\section*{Comments on the particle number left by a nucleation burst}

\paragraph{The statement under comment.}
A solution receives dissolved monomer at the constant rate $Q_0$, in moles per volume and time. Nuclei form in a burst, grow, and use up the supply. The number of particles per volume that remains is
\begin{equation}
n_\infty=\frac{Q_0V_m}{g},
\label{eq:result}
\end{equation}
where $V_m$ is the molar volume of the solid and $g$ is the volume growth rate of one nucleus during the burst. The comments below derive this from four premises and then replace two of the premises, and the constancy of the supply, by something weaker.

\begin{enumerate}
\item The solution is well mixed and its volume is constant. One mole of monomer gives the volume $V_m$ of solid.
\item Each nucleus is born with the volume $v_0$. From then on its volume grows at the rate $g$, which is the same for all nuclei, whatever their size, and constant during the burst.
\item Particles neither dissolve nor merge.
\item On the supersaturation plateau the dissolved concentration $C$ changes so slowly that $dC/dt$ may be dropped beside $Q_0$.
\end{enumerate}

Time $t=0$ is the start of the plateau, with $n(0)=0$. The nucleation rate $J$ counts nuclei born per volume and time. The abbreviation
\begin{equation}
\Phi=Q_0V_m
\end{equation}
is the solid volume that the supply can form, per volume of solution and per time. Its unit is an inverse time. Since $g$ is a volume per time, $\Phi/g$ is an inverse volume, as a number density must be.

\paragraph{Comment 1, on ``supply balances nucleation plus growth''.}
The balance has to be written for an amount of substance, so both sinks need a volume factor. During $dt$, new nuclei add the solid volume $v_0J\,dt$ per volume of solution. The $n$ nuclei already present add $gn\,dt$. Division by $V_m$ turns these volumes into moles, and conservation of monomer gives
\begin{equation}
Q_0=\frac{dC}{dt}+\frac{v_0J+gn}{V_m}.
\label{eq:full}
\end{equation}
With premise 4 the first term on the right drops out:
\begin{equation}
v_0J+gn=\Phi .
\label{eq:balance}
\end{equation}
This is one equation for two unknown functions, $J(t)$ and $n(t)$. It does not fix $n$ by itself. The missing second equation is the bookkeeping of particles. By premise 3 the number changes through births alone:
\begin{equation}
\frac{dn}{dt}=J .
\label{eq:count}
\end{equation}

\paragraph{Comment 2, on the step from the balance to a number.}
Insert (\ref{eq:count}) into (\ref{eq:balance}) and divide by $v_0$. With the time
\begin{equation}
\tau=\frac{v_0}{g},
\end{equation}
in which a nucleus gains its own birth volume, the result is
\begin{equation}
\frac{dn}{dt}+\frac{n}{\tau}=\frac{\Phi}{v_0}.
\end{equation}
Multiplication by $e^{t/\tau}$ makes the left side a total derivative:
\begin{equation}
\frac{d}{dt}\left(n\,e^{t/\tau}\right)=\frac{\Phi}{v_0}\,e^{t/\tau}.
\end{equation}
Integrate from $0$ to $t$, use $n(0)=0$, and note that $\Phi\tau/v_0=\Phi/g$:
\begin{equation}
n(t)=\frac{\Phi}{g}\left(1-e^{-t/\tau}\right),\qquad
J(t)=\frac{\Phi}{v_0}\,e^{-t/\tau}.
\label{eq:time}
\end{equation}
For $t\gg\tau$ the exponential vanishes and $n$ tends to $\Phi/g$, which is (\ref{eq:result}).

The two sinks therefore exchange roles. At $t=0$ nucleation takes the whole supply, since $v_0J(0)=\Phi$. At late times growth takes the whole supply, since $gn_\infty=\Phi$. The burst ends because the particles already born can absorb everything that arrives.

\paragraph{Comment 3, on the absence of the nucleus volume.}
The volume $v_0$ is missing from (\ref{eq:result}) although it stands in the balance. It sets the initial nucleation rate $\Phi/v_0$ and the duration $\tau=v_0/g$, and it cancels in their product. At given $g$, smaller nuclei are born faster but for a shorter time.

The solution can be checked against the total volume of solid. A nucleus born at $t'$ has the volume $v_0+g(t-t')$ at time $t$. Summed over all births this gives
\begin{equation}
\int_0^t J(t')\left[v_0+g(t-t')\right]dt'
=v_0n(t)+g\int_0^t n(t')\,dt'=\Phi t .
\end{equation}
The first equality follows by exchanging the order of integration in the growth part. The second is the time integral of (\ref{eq:balance}). All the monomer supplied since $t=0$ is thus found in the particles, as premise 4 demands.

\paragraph{Comment 4, on a nucleation rate that dies at constant supersaturation.}
If $J$ depends on $C$ and $C$ stays constant, $J$ should stay constant too. Yet (\ref{eq:time}) lets it decay. The contradiction disappears when $J$ is so steep a function of $C$ that a small fall of $C$ suffices. To show this, give up premise 4 and keep $dC/dt$. Let $C_*$ be the concentration at which nucleation alone would absorb the supply, and take as a new premise
\begin{equation}
J=\frac{\Phi}{v_0}\exp\left[\beta\,\frac{C-C_*}{C_*}\right],
\label{eq:steep}
\end{equation}
with a constant $\beta>0$. The rate $g$ is still held constant.

Differentiate (\ref{eq:steep}) with respect to time and take $dC/dt$ from (\ref{eq:full}):
\begin{equation}
\frac{dJ}{dt}=\frac{\beta J}{C_*}\,\frac{dC}{dt}
=\frac{\beta J}{C_*V_m}\left(\Phi-gn-v_0J\right).
\end{equation}
Since $dn/dt=J$, division by $J$ removes the time and leaves a linear equation for $J$ as a function of $n$:
\begin{equation}
\frac{dJ}{dn}=\frac{\beta}{C_*V_m}\left(\Phi-gn-v_0J\right).
\end{equation}
Introduce the scaled quantities
\begin{equation}
u=\frac{gn}{\Phi},\qquad j=\frac{v_0J}{\Phi},\qquad
\varepsilon=\frac{C_*}{\beta Q_0\tau}.
\end{equation}
The equation becomes
\begin{equation}
\varepsilon\,\frac{dj}{du}=1-u-j .
\end{equation}
A particular solution is $j=1+\varepsilon-u$, and the homogeneous solution is proportional to $e^{-u/\varepsilon}$. If the count starts at $u=0$ with $j=j_i$, where $0<j_i\le1+\varepsilon$, then
\begin{equation}
j(u)=1+\varepsilon-u-(1+\varepsilon-j_i)\,e^{-u/\varepsilon}.
\label{eq:ju}
\end{equation}

The number rises as long as $j>0$, so the final number is the first positive zero $u_\infty$ of (\ref{eq:ju}). Two evaluations enclose it. At $u=1+\varepsilon$ the right side is $-(1+\varepsilon-j_i)e^{-(1+\varepsilon)/\varepsilon}\le0$. At $u=1$ it is
\begin{equation}
j(1)=\varepsilon-(1+\varepsilon-j_i)\,e^{-1/\varepsilon}
>\varepsilon-(1+\varepsilon)\,e^{-1/\varepsilon}>0 .
\end{equation}
The last inequality is $e^{z}>1+z$ for $z=1/\varepsilon$, multiplied by $\varepsilon e^{-1/\varepsilon}$. The function $j(u)$ has no positive second derivative and starts from a positive value, so it has a single positive zero. Hence
\begin{equation}
\frac{Q_0V_m}{g}<n_\infty\le(1+\varepsilon)\,\frac{Q_0V_m}{g}.
\label{eq:bracket}
\end{equation}

This gives premise 4 a measurable meaning: $\varepsilon\ll1$. The numerator in $\varepsilon=(C_*/\beta)/(Q_0\tau)$ is the fall of concentration that lowers $J$ by a factor $e$. The denominator is the monomer supplied during $\tau$. The largest excess number allowed by (\ref{eq:bracket}) is
\begin{equation}
\varepsilon\,\frac{Q_0V_m}{g}=\frac{C_*V_m}{\beta v_0},
\end{equation}
which is the number of nuclei that the monomer $C_*/\beta$ could form.

\paragraph{Comment 5, on ``constant supply'' from a finite reservoir.}
A precursor that releases monomer by a first-order reaction with rate constant $k$ gives a supply that decays as $Q_0e^{-kt}$. Return to the plateau balance of premise 4 and put this supply into it:
\begin{equation}
v_0\frac{dn}{dt}+gn=\Phi e^{-kt}.
\label{eq:decay}
\end{equation}
For $\kappa=k\tau<1$ and $n(0)=0$ the integrating factor of Comment 2 gives
\begin{equation}
n(t)=\frac{\Phi}{g}\,\frac{e^{-kt}-e^{-t/\tau}}{1-\kappa}.
\end{equation}
Nucleation stops when $dn/dt=0$. This requires $e^{-t/\tau}=\kappa e^{-kt}$, so the stopping time is
\begin{equation}
t_e=\frac{\tau}{1-\kappa}\,\ln\frac1\kappa .
\end{equation}
Beyond $t_e$ equation (\ref{eq:decay}) would need a negative nucleation rate. The concentration leaves the plateau downwards instead, and $J$ is taken as zero from there on. At $t_e$ itself (\ref{eq:decay}) reads $gn=\Phi e^{-kt_e}$, and therefore
\begin{equation}
n_\infty=\frac{Q_0V_m}{g}\,\kappa^{\kappa/(1-\kappa)} .
\label{eq:kappa}
\end{equation}
Since $\kappa\ln\kappa\to0$ for $\kappa\to0$, the factor tends to 1. The supply counts as constant when the precursor lives much longer than the time $\tau$ in which a nucleus doubles its volume.

\paragraph{Comment 6, on which growth rate is meant.}
Premise 2 makes $g$ independent of size. Suppose now that the growth rate does depend on size, and keep premises 1, 3 and 4. At the moment when $J$ reaches zero the balance reads
\begin{equation}
n_\infty\,\bar g=Q_0V_m ,
\label{eq:mean}
\end{equation}
where $\bar g$ is the mean volume growth rate over all particles present at that moment. The form of (\ref{eq:result}) survives, but $g$ must be read as this mean and not as the rate at birth.

The difference can be calculated for spheres whose radius grows at a constant rate $G$ from the birth radius $r_0$. The rate at birth is $g_0=4\pi r_0^2G=3v_0G/r_0$. A particle of age $t-t'$ has the radius $r_0+G(t-t')$, so the balance is
\begin{equation}
v_0J(t)+\int_0^tJ(t')\,4\pi G\left[r_0+G(t-t')\right]^2dt'=\Phi .
\end{equation}
With $x=Gt/r_0$, $y=Gt'/r_0$ and $j=v_0J/\Phi$ this becomes
\begin{equation}
j(x)+3\int_0^xj(y)\,(1+x-y)^2\,dy=1 .
\label{eq:volterra}
\end{equation}
Differentiate once, and then once more:
\begin{equation}
j'+3j+6\int_0^xj(y)(1+x-y)\,dy=0,\qquad
j''+3j'+6j+6\int_0^xj(y)\,dy=0 .
\end{equation}
Let $N(x)=\int_0^xj(y)\,dy$. The second equation is then
\begin{equation}
N'''+3N''+6N'+6N=0,\qquad N(0)=0,\quad N'(0)=1,\quad N''(0)=-3 ,
\end{equation}
where the last two values come from (\ref{eq:volterra}) and its first derivative at $x=0$. The substitution $N=e^{-x}f$ removes the second derivative:
\begin{equation}
f'''+3f'+2f=0,\qquad f(0)=0,\quad f'(0)=1,\quad f''(0)=-1 .
\end{equation}
The characteristic equation $p^3+3p+2=0$ has the real root $-q$ and the pair $q/2\pm i\omega$, with
\begin{equation}
q=(\sqrt2+1)^{1/3}-(\sqrt2-1)^{1/3},\qquad \omega^2=3+\frac{3q^2}{4}.
\end{equation}
The three initial values fix the solution:
\begin{equation}
N(x)=e^{-x}\left[a\left(e^{-qx}-e^{qx/2}\cos\omega x\right)+b\,e^{qx/2}\sin\omega x\right],
\end{equation}
\begin{equation}
a=-\frac{1+q}{3(1+q^2)},\qquad b=\frac{1}{\omega}\left(1+\frac{3aq}{2}\right).
\end{equation}
Nucleation stops at the first zero of $j=N'$, which lies at $x_e=$ 0.439. The number of particles is the time integral of $J$ up to that point:
\begin{equation}
n_\infty=\frac{\Phi}{v_0}\,\frac{r_0}{G}\,N(x_e)=3N(x_e)\,\frac{Q_0V_m}{g_0}.
\label{eq:linear}
\end{equation}
The factor $3N(x_e)$ is 0.587. By (\ref{eq:mean}) its inverse, 1.70, is the ratio $\bar g/g_0$. Older nuclei have more surface and take more of the supply, so fewer particles are needed to end the burst.

The scaled time $x=Gt/r_0$ is varied in the plot of the particle number, in units of $\Phi/g_0$, for a constant volume rate $g=g_0$ and for a constant radial rate $G$, with $\Phi$, $v_0$ and $g_0$ held fixed and equal in both cases. The two curves start together. At constant $G$ the number then falls behind and stops rising at $x_e$, at 0.587 of the value that the other curve approaches.

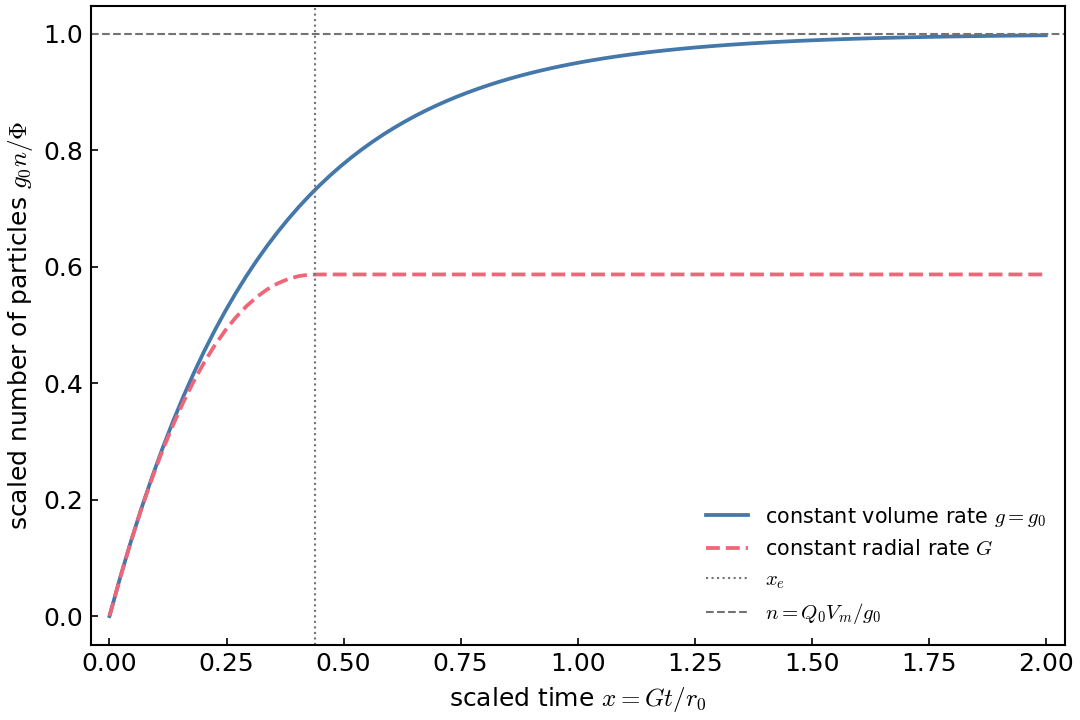

\paragraph{Comment 7, on proportionality to the supply.}
Equation (\ref{eq:result}) reads as if doubling $Q_0$ doubled the number. This holds at fixed $g$. But a larger supply also raises the plateau, because $C_*$ is defined by $v_0J(C_*)=Q_0V_m$. Hold $v_0$ fixed and let $\beta$ be the logarithmic slope $d\ln J/d\ln C$ at the plateau, in agreement with (\ref{eq:steep}). Then
\begin{equation}
\frac{d\ln C_*}{d\ln Q_0}=\frac1\beta .
\end{equation}
If the growth rate has the logarithmic slope $\gamma=d\ln g/d\ln C$ there, the logarithm of (\ref{eq:result}) gives
\begin{equation}
\frac{d\ln n_\infty}{d\ln Q_0}=1-\frac{\gamma}{\beta}.
\end{equation}
The number is locally proportional to the supply when $\gamma\ll\beta$. This is the steepness already used in Comment 4, now compared with the steepness of growth.

\paragraph{Illustration: a silica abrasive from TEOS in ethanol and ammonia.}
Tetraethoxysilane (TEOS) forms silica by
\begin{equation}
\mathrm{Si(OC_2H_5)_4+2\,H_2O\longrightarrow SiO_2+4\,C_2H_5OH}.
\end{equation}
One mole of TEOS thus supplies one mole of solid. The model takes the hydrolysis as the slow step, of first order in TEOS, with the water and ammonia contents fixed and contained in $k$. The supply at the start of the burst is then $Q_0=k\,C_T$, where $C_T$ is the TEOS concentration at that moment.

The given concentration is $C_T=$ 200 mol\,m$^{-3}$. All other inputs are assumed parameters of the model:
\begin{itemize}
\item hydrolysis constant $k=$ 10⁻⁴ s$^{-1}$;
\item molar volume of the solid $V_m=$ 30 cm$^3$\,mol$^{-1}$;
\item radius of a nucleus at birth $r_0=$ 1 nm;
\item radial growth rate at birth $G=$ 0.5 nm\,s$^{-1}$;
\item plateau concentration $C_*=$ 0.05 mol\,m$^{-3}$ and steepness $\beta=$ 80.
\end{itemize}

The supply is $Q_0=$ 0.0200 mol\,m$^{-3}$\,s$^{-1}$. The nucleus has the volume $v_0=4\pi r_0^3/3=$ 4.19 nm$^3$ and the growth rate $g=4\pi r_0^2G=$ 6.28 nm$^3$\,s$^{-1}$, which premise 2 keeps constant. Equation (\ref{eq:result}) gives
\begin{center}
$n_\infty=Q_0V_m/g=$ 9.55 × 10¹³ cm$^{-3}$.
\end{center}

Premise 4 and the constancy of the supply can be checked with the same inputs. The burst time is $\tau=$ 0.667 s, and $J$ falls to one hundredth of its initial value within 3.07 s. By (\ref{eq:steep}) this fall needs a decrease of $C$ by 5.8\,\% of $C_*$. The plateau parameter is $\varepsilon=$ 0.0469, so by (\ref{eq:bracket}) the kept term $dC/dt$ raises the number by at most 4.7\,\%. The decay of the TEOS reservoir lowers it, by (\ref{eq:kappa}), by 0.064\,\%.

If all the TEOS present at the start of the burst ends up in these particles as equal spheres, their diameter follows from $n_\infty\pi d^3/6=C_TV_m$ and is $d=$ 49.3 nm. If the radial rate $G$ stays constant instead of $g$, (\ref{eq:linear}) lowers the number to 5.60 × 10¹³ cm$^{-3}$, and the same silica forms spheres of diameter 58.9 nm.